Path length of an implanted ion with constant nuclear and velocity-proportional electronic stopping

An ion that enters an amorphous target with kinetic energy E travels a path of length R(E) before it comes to rest. If the nuclear stopping cross section is a constant S₀ and the electronic one is k√E, then

R(E) = (2/(N k)) [ √E − (S₀/k) ln(1 + k√E/S₀) ],

where N is the number of target atoms per volume. The derivation below starts from the energy balance of the ion. It then gives the two limits of R with bounds, the sensitivity of R to its parameters, and the division of the energy between nuclei and electrons.

1. Premises and conventions

(a) The target is homogeneous and amorphous, with constant atomic density N. The mean energy loss per path length depends on the energy of the ion, not on its position or direction.

(b) The stopping cross section S(E) is the mean energy loss per path length divided by N. Its unit is energy times area. It is the sum of a nuclear part and an electronic part.

(c) The nuclear part is a constant S₀ > 0 at all energies from E down to rest.

(d) The electronic part is proportional to the speed v of the ion. The ion, of mass M, is nonrelativistic, so v = √(2E/M), and the electronic part can be written k√E with a constant k > 0. The unit of k is the square root of energy times area.

(e) Slowing down is continuous: the ion loses energy smoothly at the mean rate. All ions of the same initial energy then have the same path length, and this common value is the mean path length of the model.

R is measured along the trajectory, bends included. The net displacement of the ion cannot exceed the length of its trajectory, and the depth reached below the surface cannot exceed the net displacement. R(E) is therefore an upper bound on the depth at which the ion stops.

2. From energy loss to an integral

Let l be the path length already travelled. Premises (b) to (e) give

dE/dl = −N S(E), with S(E) = S₀ + k√E.   (1)

The right-hand side is negative and its magnitude is at least N S₀. The energy thus falls strictly with l and reaches zero after a finite path. Because the fall is strict, l can be treated as a function of the energy, and a loss from E′ + dE′ to E′ takes the path dE′/(N S(E′)). Adding these pieces from rest to the initial energy gives

R(E) = ∫₀^E dE′ / [N (S₀ + k√E′)].   (2)

The integrand is finite at E′ = 0, where it equals 1/(N S₀), so the integral converges at its lower end.

3. Evaluating the integral

Step 1: remove the square root. Put u = √E′. Then E′ = u² and dE′ = 2u du, and the limits become 0 and √E:

R(E) = (2/N) ∫₀^√E u du / (S₀ + k u).   (3)

Step 2: divide the numerator by the denominator. Since k u = (S₀ + k u) − S₀,

u/(S₀ + k u) = (1/k) [ 1 − S₀/(S₀ + k u) ].

Step 3: integrate the two terms. The first gives √E. The second gives

∫₀^√E S₀ du/(S₀ + k u) = (S₀/k) ln[(S₀ + k√E)/S₀] = (S₀/k) ln(1 + k√E/S₀).

Step 4: collect the factors:

R(E) = (2/(N k)) [ √E − (S₀/k) ln(1 + k√E/S₀) ].   (4)

Differentiation confirms the result. The derivative of √E is 1/(2√E). The derivative of the logarithmic term, with its factor S₀/k, is

(S₀/k) · [k/(2√E)] / (S₀ + k√E) = S₀ / [2√E (S₀ + k√E)].

The difference of the two is k/[2(S₀ + k√E)]. Multiplied by 2/(N k), it becomes 1/[N(S₀ + k√E)], the integrand of (2) at the upper limit. Also R(0) = 0, as required.

4. One energy scale and one length scale

The two parts of the stopping cross section are equal where k√E = S₀, that is, at the crossover energy

E_c = (S₀/k)².

Define the dimensionless variable x and the length L by

x = √(E/E_c) = k√E/S₀,   L = E_c/(N S₀) = S₀/(N k²).

Substituting √E = x S₀/k in (4) gives

R = 2L [x − ln(1 + x)].   (5)

Nuclear stopping is the larger part for x < 1, electronic stopping for x > 1.

5. Low and high energy

Low energy. Write the bracket in (5) as an integral:

x − ln(1 + x) = ∫₀^x u du/(1 + u).

For u > 0 the inequalities 1 − u < 1/(1 + u) < 1 hold; the left one follows from (1 − u)(1 + u) = 1 − u² < 1. Multiplying by u and integrating gives

x²/2 − x³/3 < x − ln(1 + x) < x²/2.

Multiply by 2L and use L x² = E/(N S₀):

(1 − 2x/3) E/(N S₀) < R(E) < E/(N S₀).   (6)

As x goes to zero, both sides approach the same expression, so R approaches E/(N S₀). This is the path under nuclear stopping alone. The bound also states the error: E/(N S₀) exceeds R by less than the fraction 2x/3 of E/(N S₀).

High energy. Divide (5) by 2Lx, which equals 2√E/(N k):

R(E) / [2√E/(N k)] = 1 − ln(1 + x)/x.   (7)

Since ln y < y for every y > 0, ln(1 + x) = 2 ln√(1 + x) < 2√(1 + x). Hence ln(1 + x)/x < 2√(1 + x)/x, which goes to zero as x grows. The ratio in (7) tends to 1, and R grows as √E with the prefactor 2/(N k).

The difference behaves otherwise. The term 2√E/(N k) exceeds R by 2L ln(1 + x), which grows without bound. The two lengths agree in ratio at high energy, not in absolute value.

The path length R in units of L is plotted against E/E_c on logarithmic axes, together with the two limiting expressions; in these units the curves contain no further parameter. R follows E/(N S₀) far below E_c and approaches 2√E/(N k) far above it. In the broad region between, it lies clearly below both.

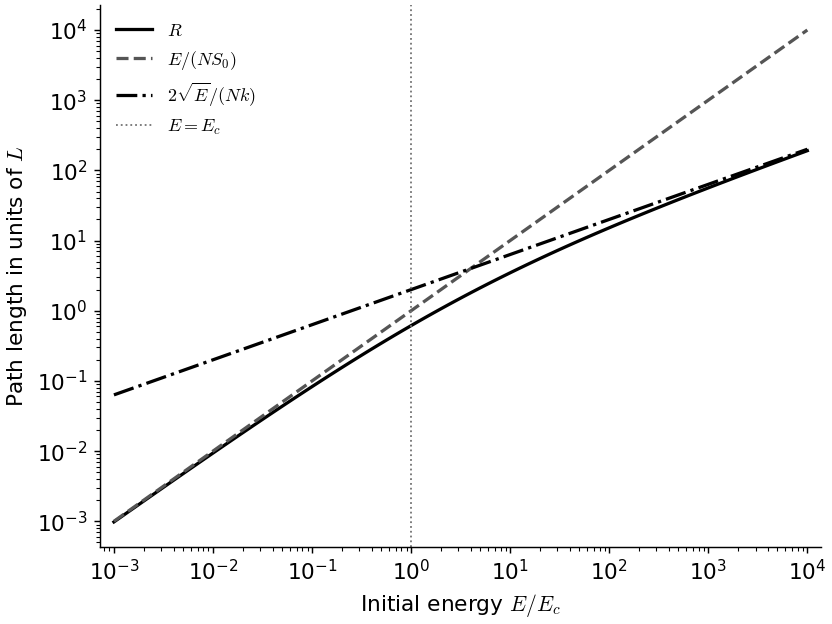

6. Local power law and sensitivities

The local exponent p of the path length tells by what power R changes with E near a given energy:

p = d ln R/d ln E = (E/R) dR/dE = E/[N S(E) R(E)].   (8)

In terms of x this is

p = x² / { 2(1 + x) [x − ln(1 + x)] }.

Two inequalities enclose p.

Upper bound: S(E′) < S(E) for E′ < E, so the integral (2) is larger than E/(N S(E)). Therefore p < 1.

Lower bound: write the integrand of (2) as [√E′/S(E′)] · 1/(N√E′). The factor √E′/S(E′) = 1/(k + S₀/√E′) increases with E′, so it is below its value at E. The remaining integral of 1/√E′ is 2√E. Thus R < 2E/(N S(E)), and p > 1/2.

The limits of section 5 give p → 1 at low energy and p → 1/2 at high energy.

The same exponent fixes the response of R to errors in the stopping parameters. Write (5) as R = (2S₀/(N k²)) G(x), with G = x − ln(1 + x) and x = k√E/S₀. The derivative is dG/dx = x/(1 + x), so

d ln G/d ln x = x²/[(1 + x) G] = 2p.

At fixed E and N, x is proportional to k and inversely proportional to S₀. Therefore

∂ ln R/∂ ln S₀ = 1 − 2p,   ∂ ln R/∂ ln k = 2p − 2,   ∂ ln R/∂ ln N = −1.   (9)

The first two add up to −1: if both cross sections are multiplied by the same factor, R is divided by it. Both are negative because 1/2 < p < 1, so stronger stopping of either kind shortens the path.

7. Energy given to nuclei and to electrons

The ion gives nuclei the energy N S₀ dl on each path element dl. Since N S₀ is constant, the total energy it gives directly to nuclei is

E_n = N S₀ R(E).   (10)

The remainder, E − N S₀ R(E), goes directly to electrons. The word "directly" marks that the later motion of recoiling target atoms is not followed here. The nuclear fraction is

f = N S₀ R/E = 2[x − ln(1 + x)]/x².   (11)

Its logarithmic derivative with respect to ln E is p − 1, which is negative. The fraction f thus falls strictly with energy, from 1 at low energy to 0 at high energy. It takes the value 1/2 at one energy.

This energy lies above E_c. At x = 1, (11) gives f = 2(1 − ln 2), which is larger than 1/2. An ion that starts above E_c passes through the nuclear-dominated region before it stops, and that region contributes to the total.

8. A second derivation from the equation of motion

Because E = Mv²/2, the energy loss per path length is dE/dl = M v dv/dl = M dv/dt. With √E = v√(M/2), equation (1) becomes a linear equation for the speed:

M dv/dt = −F₀ − γv,   F₀ = N S₀,   γ = N k√(M/2).   (12)

Constant nuclear stopping acts as a constant retarding force, and velocity-proportional electronic stopping as a linear drag. Separating the variables and integrating from the initial speed v₀ = √(2E/M) to rest gives the stopping time

t_s = ∫₀^v₀ M dv/(F₀ + γv) = (M/γ) ln(1 + γv₀/F₀).   (13)

Here γv₀/F₀ = k√E/S₀ = x and M/γ = √(2M)/(N k).

Now integrate (12) over time from 0 to t_s. The integral of v is the path length R, so

M v₀ = F₀ t_s + γR,   or   R = M v₀/γ − (F₀/γ) t_s.   (14)

The first term is M v₀/γ = 2√E/(N k). The second is (F₀M/γ²) ln(1 + x) = (2S₀/(N k²)) ln(1 + x). Their difference is (4), obtained without the energy integral.

Equation (14) also explains the two terms of the result. The first is the path that drag alone would allow. The second is the reduction caused by the constant force acting during the stopping time. The mass M cancels from R at given S₀ and k, but it remains in t_s.

9. Numerical illustration: a model of P in amorphous Si

Consider phosphorus ions of 30 keV to 1000 keV in a model target that stands for amorphous silicon. The assumed parameters are an atomic density N = 5 × 10²² cm⁻³, a nuclear cross section S₀ = 9 × 10⁻¹⁴ eV cm², and an electronic cross section of 1.8 × 10⁻¹³ eV cm² at 1000 keV. The last value fixes k = S_e/√E at that energy. The results below belong to this model.

The nuclear energy loss per path length is N S₀ = 450 eV/nm. The crossover energy is E_c = 250 keV, and the length scale is L = 556 nm.

Worked case at 1000 keV:

x = k√E/S₀ = 2
ln(1 + x) = 1.10
R = 2L[x − ln(1 + x)] = 1000 nm

The same steps at four energies give the path length R, the two limiting expressions and the nuclear fraction f:

E = 30 keV: R = 54.4 nm; E/(N S₀) = 66.7 nm; 2√E/(N k) = 385 nm; f = 0.816

E = 100 keV: R = 158 nm; E/(N S₀) = 222 nm; 2√E/(N k) = 703 nm; f = 0.712

E = 300 keV: R = 395 nm; E/(N S₀) = 667 nm; 2√E/(N k) = 1220 nm; f = 0.593

E = 1000 keV: R = 1000 nm; E/(N S₀) = 2220 nm; 2√E/(N k) = 2220 nm; f = 0.451

In every line R lies below both limiting expressions. At 30 keV, the lower bound in (6) is 51.3 nm, so (6) encloses R between this value and 66.7 nm. At 1000 keV, the high-energy term 2√E/(N k) is still more than twice R, and the logarithm in (4) has to be kept.

The local exponent p is 0.910 at 30 keV and 0.740 at 1000 keV. By (9), the sensitivity ∂ ln R/∂ ln S₀ is −0.820 at the lower energy and −0.479 at the upper one, while ∂ ln R/∂ ln k changes from −0.180 to −0.521. An error in S₀ matters more than an equal relative error in k at 30 keV; at 1000 keV the order is reversed.

The ion gives half of its energy directly to nuclei when it starts at 659 keV. With the phosphorus mass of 30.97 amu, the stopping time (13) is 265 fs at 30 keV and 978 fs at 1000 keV.